# Two simple formulas for absorption in a quantum wire

An electron and a hole in a thin semiconductor wire attract each other with the potential $-1/(|z|+a)$, where $z$ is their separation and the cut-off $a$ keeps the well finite. For two parabolic bands without broadening, the absorption at energy $E$ above the gap can be calculated exactly. Two shortcuts compete with it: the constant edge value

$$A(0^+)=\frac{1}{2\pi^2\,[J_0^2(\sqrt{8a})+Y_0^2(\sqrt{8a})]},$$

with Bessel functions $J_0$ and $Y_0$, and the result without attraction, $1/(\pi k)$, with $k=\sqrt{2E}$. In the lower panels, the black lines mark where each shortcut is wrong by 10 %.

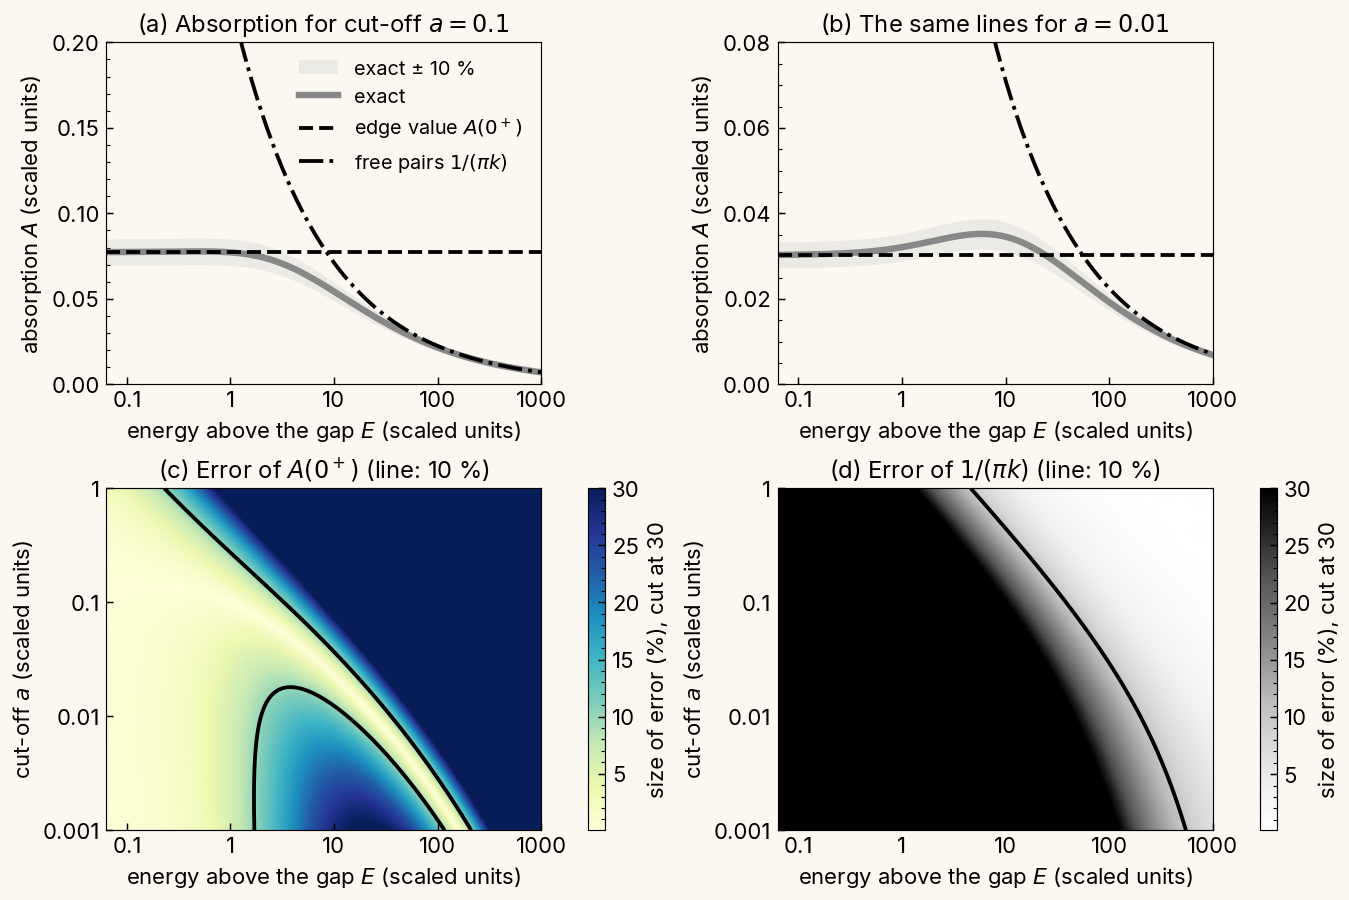

Follow a horizontal line at each cut-off through panels (c) and (d). The readings are good to perhaps 20 %.

| $a$ | edge value good from the gap up to $E$ | good again for $E$ | free pairs good above $E$ |
|---:|---:|---:|---:|
| 1 | 0.2 | – | 5 |
| 0.1 | 3 | – | 40 |
| 0.01 | 2 | 12–35 | 200 |
| 0.001 | 2 | 120–200 | 550 |

**The first limit doesn't move steadily.** It rises and then drops back, because the edge value fails in opposite directions. In panel (a) the exact curve leaves the dashed line downward; in panel (b) it first rises above it. The third column belongs to the return from that hump: the exact curve comes down through the dashed line, so a constant is briefly right on a falling curve.

**The best cut-off lies between the rows.** For $a=1$ and $0.1$, neither formula serves over a factor of about 25 and 13 in energy. For the smaller cut-offs the third column splits the uncovered range in two: factors of about 6 and 6 for $a=0.01$, 60 and 3 for $a=0.001$. Now find the top of the closed-off arch in panel (c). Just above that height the hump stays within 10 %, the edge value holds without a break, and only one uncovered stretch remains, of less than a factor of ten. Read $a$ there: it is the smallest cut-off for which one upper limit is enough.

**Free pairs return sooner than a simple scaling suggests.** At high energy the attraction lowers the absorption by a fraction $1/(ak^2)=1/(2aE)$, which gives 10 % at $E=5/a$. This fits the first row, but for $a=0.001$ it predicts 5000, about nine times the reading. The law needs $ka\gg1$; at $E=550$, $ka$ is only 0.03. The wave is then nearly flat across the narrow bottom of the well and hardly responds to its depth.

For a reduced mass of 0.05 electron masses and a dielectric constant of 10, the energy unit is 13.6 meV and $a=0.1$ means 1.06 nm. The edge value then serves up to about 40 meV above the gap. Free pairs serve only from about 0.5 eV, where further subbands and nonparabolic bands may matter in a real wire.